# One curve, three temperatures

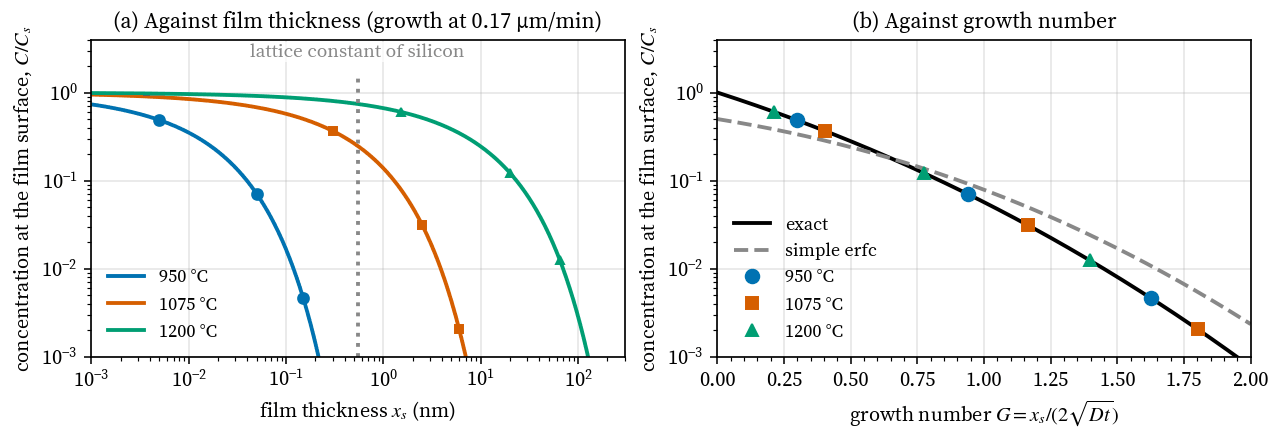

Model run: dopant diffusing out of a silicon substrate into a growing epitaxial film, diffusivity close to arsenic's. $C$ is the concentration at the film's moving surface, $C_s$ that in the substrate.

The three curves in (a) look like one curve slid sideways. In (b) their markers do fall on a single black line. What sets the slide?

## Testing the shift

Growth at speed $v$ gives $x_s = vt$, while diffusion spreads over $2\sqrt{Dt}$. Eliminating the time $t$ from their ratio $G$:

$$G^2=\frac{x_s}{4D/v}$$

So $4D/v$ is the ruler for thickness. With $v$ held fixed, the slide should be the ratio of diffusivities $D$ and nothing else.

Along the bottom edge of (a), blue leaves at about 0.22 nm and green at about 130 nm: a factor of roughly 590. From the activation energy, 3.96 eV:

$$\frac{D(1200)}{D(950)}=\exp\left[\frac{3.96}{8.617\times10^{-5}}\left(\frac{1}{1223}-\frac{1}{1473}\right)\right]\approx 590$$

It holds. The same sum puts orange a factor of 33 to the right of blue, at any height I choose to check.

## What the ruler says about the film

At 950 °C, $4D/v$ is only 0.057 nm. Now the dotted line in (a): where is blue by then? One lattice constant of film means $G=\sqrt{0.543/0.057}\approx3.1$, beyond the right edge of (b). The continuum equation is describing a stage in which there is hardly a crystal layer to diffuse through, so I shouldn't read blue as a real surface profile.

The useful part is how soon that stage ends. By $G=3$ the concentration at the substrate–film interface is within 0.3% of $C_s/2$, the value the simple erfc assumes from the start. At 1200 °C the same stage lasts for hundreds of lattice constants, and there the gap between the black and dashed lines belongs to a film thick enough to have a profile.

The calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
